## Vanishing peel stress in a bonded pair

A silicon die (layer 1) lies above a copper pad (layer 2), joined by a thin elastic adhesive on $-L\le x\le L$ with free ends. Both layers are modelled as single crystals with cube axes along $x,y,z$. The coordinate $z$ and the deflections $w_i$ point upward, $u_i$ is the mid-plane displacement along $x$, and peel stress $\sigma$ is positive in tension.

### Energy and premises

The layers are linear Euler–Bernoulli beams of thickness $h_i$, with stretching stiffness $A_i=E_ih_i$ and bending stiffness $D_i=E_ih_i^3/12$ per unit width. A uniform temperature change $\Delta T$ gives the free strains $e_i=\alpha_i\Delta T$, with $\Delta e=e_1-e_2\neq0$. The adhesive has thickness $t$, shear modulus $G$ and peel modulus $E_a$. Its stresses are taken as

$$\tau=\frac Gt\Big[u_1-u_2+\tfrac12(h_1w_1'+h_2w_2')\Big],\qquad \sigma=k(w_1-w_2),\quad k=\frac{E_a}{t}.$$

The energy per unit width is

$$U=\int_{-L}^{L}\Big[\sum_{i=1}^{2}\Big(\tfrac12A_i(u_i'-e_i)^2+\tfrac12D_iw_i''^2\Big)+\frac{t\,\tau^2}{2G}+\frac{\sigma^2}{2k}\Big]dx .$$

### A model with five amplitudes

Give each layer one uniform stretch and one uniform curvature, and let the gap have one uniform opening $c$:

$$u_i=a_ix,\qquad w_1-w_2=c+\tfrac12bx^2,\qquad b=b_1-b_2,\quad b_i=w_i''.$$

Then $\tau=Tx$, with $T=(G/t)[a_1-a_2+\tfrac12(h_1b_1+h_2b_2)]$. Stationarity in $c$ gives $c=-bL^2/6$, so

$$\sigma(x)=kb\left(\frac{x^2}{2}-\frac{L^2}{6}\right),\qquad \sigma(\pm L)=\frac{kbL^2}{3}.$$

The peel energy per unit length is $\tfrac12\kappa b^2$ with $\kappa=kL^4/45$. Stationarity in the other four amplitudes gives

$$A_1(a_1-e_1)=-\frac{L^2T}{3},\qquad A_2(a_2-e_2)=\frac{L^2T}{3},$$

$$D_1b_1+\frac{L^2Th_1}{6}+\kappa b=0,\qquad D_2b_2+\frac{L^2Th_2}{6}-\kappa b=0 .$$

Divide the last two equations by $D_1$ and $D_2$ and subtract. With $\Gamma=h_1/D_1-h_2/D_2$ and $B=1/D_1+1/D_2$,

$$b=-\frac{L^2T}{6}\,\frac{\Gamma}{1+\kappa B}.$$

Substitution into the definition of $T$ closes the solution:

$$T=\frac{(G/t)\,\Delta e}{1+\dfrac{GL^2}{3t}\left[4\left(\dfrac1{A_1}+\dfrac1{A_2}\right)-\dfrac{\kappa\Gamma^2}{4(1+\kappa B)}\right]} .$$

$T$ cannot vanish: $T=0$ would force $b_1=b_2=0$ and $a_i=e_i$, and hence $T=(G/t)\Delta e\neq0$. The peel stress therefore vanishes at every $x$ if and only if $\Gamma=0$. Since $h_i/D_i=12/(E_ih_i^2)$, this condition is

$$\boxed{E_1h_1^2=E_2h_2^2}$$

### Numbers for the die and pad

For a narrow strip, $\sigma_y=\sigma_z=0$ (plane stress), and the modulus along a cube axis is

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

Compiled elastic constants (Si: Oses 2018; Cu: Blaschke) give $E_1=$ 130 GPa and $E_2=$ 66.8 GPa. The expansion coefficients are 2.6 ppm/K for Si and 16.5 ppm/K for Cu (compiled values at 293 K, Kaye and Laby Online), held constant over the temperature change.

Take $h_1=$ 0.3 mm, $L=$ 1 mm and $\Delta T=$ −50 K. The adhesive has the assumed values $t=$ 0.05 mm, $G=$ 10 MPa and $E_a=$ 30 MPa. The balanced pad thickness is $h_2=h_1\sqrt{E_1/E_2}=$ 0.418 mm.

| Pad thickness (mm) | Edge shear $TL$ (kPa) | $b$ (1/m) | Edge peel (kPa) |
|---|---|---|---|
| 0.3 | 136 | 0.0194 | 3.88 |
| 0.418 | 137 | 0 | 0 |
| 0.6 | 137 | −0.0114 | −2.28 |

The edge peel is tensile for the thinnest pad in the table and compressive for the thickest. At balance the shear stress remains.

The balance condition $E_1h_1^2=E_2h_2^2$ is illustrated by plotting the edge peel stress $\sigma(\pm L)$ of the five-amplitude model against the pad thickness $h_2$, with $h_1=$ 0.3 mm, $L=$ 1 mm, $\Delta T=$ −50 K, $t=$ 0.05 mm, $G=$ 10 MPa and $E_a=$ 30 MPa held fixed. The curve crosses zero at the balanced thickness of 0.418 mm, with tension at the edge for thinner pads and compression for thicker ones. It is steeper on the thin side, so a pad that is too thin by a given amount causes a larger edge peel than one that is too thick by the same amount.

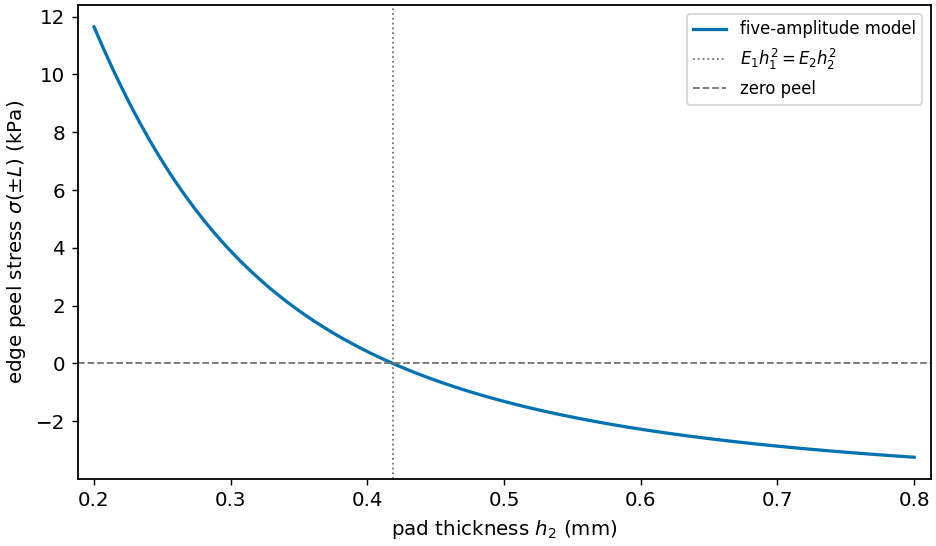

If the strip is instead held at $\varepsilon_y=0$ with $\sigma_z=0$ (plane strain), the modulus is $C_{11}-C_{12}^2/C_{11}$. The balanced thickness becomes 0.396 mm. Both layers must therefore be given moduli for the same constraint.

### Comparison with the general statement

Now let $u_i(x)$ and $w_i(x)$ be arbitrary smooth functions. Variation of $U$ with respect to $w_1$ and $w_2$ gives

$$D_1w_1''''=\tfrac12h_1\tau'-\sigma,\qquad D_2w_2''''=\tfrac12h_2\tau'+\sigma,$$

with $w_i''=0$ and $D_iw_i'''=\tfrac12h_i\tau$ at the free ends. Dividing by $D_i$ and subtracting yields

$$\sigma''''+kB\,\sigma=\frac{k\Gamma}{2}\,\tau',\qquad \sigma''(\pm L)=0,\quad \sigma'''(\pm L)=\frac{k\Gamma}{2}\,\tau(\pm L).$$

The same factor $\Gamma$ multiplies the source in the interior and the source at the edges. If $\Gamma=0$, multiplying by $\sigma$ and integrating by parts gives

$$\int_{-L}^{L}\left(\sigma''^2+kB\sigma^2\right)dx=0,$$

so $\sigma=0$ everywhere, edges included. Conversely, $\sigma\equiv0$ with $\Gamma\ne0$ would require $\tau'\equiv0$. This contradicts the free-end value $\tau'(\pm L)=(G/t)\Delta e$, which follows from $u_i'=e_i$ and $w_i''=0$ there. The five-amplitude model thus has the same balance condition as the full beam model.

At balance, $A_1u_1''=\tau$, $A_2u_2''=-\tau$ and $D_iw_i'''=\tfrac12h_i\tau$ hold for all $x$. Differentiating $\tau$ twice gives

$$\tau''=\lambda^2\tau,\qquad \lambda^2=\frac{4G}{t}\left(\frac1{A_1}+\frac1{A_2}\right),\qquad \tau(x)=\frac{G\,\Delta e}{t\lambda}\,\frac{\sinh\lambda x}{\cosh\lambda L}.$$

The edge shear is then $(G/t)\Delta e\,L$ times $\tanh(\lambda L)/(\lambda L)$, whereas the five-amplitude model has the factor $1/(1+\lambda^2L^2/3)$. The expansion of the first factor minus the second begins with $(\lambda L)^4/45$. For the balanced pair the edge shears are 136.768 kPa in the full beam model and 136.761 kPa in the five-amplitude model; the peel stress is zero in both.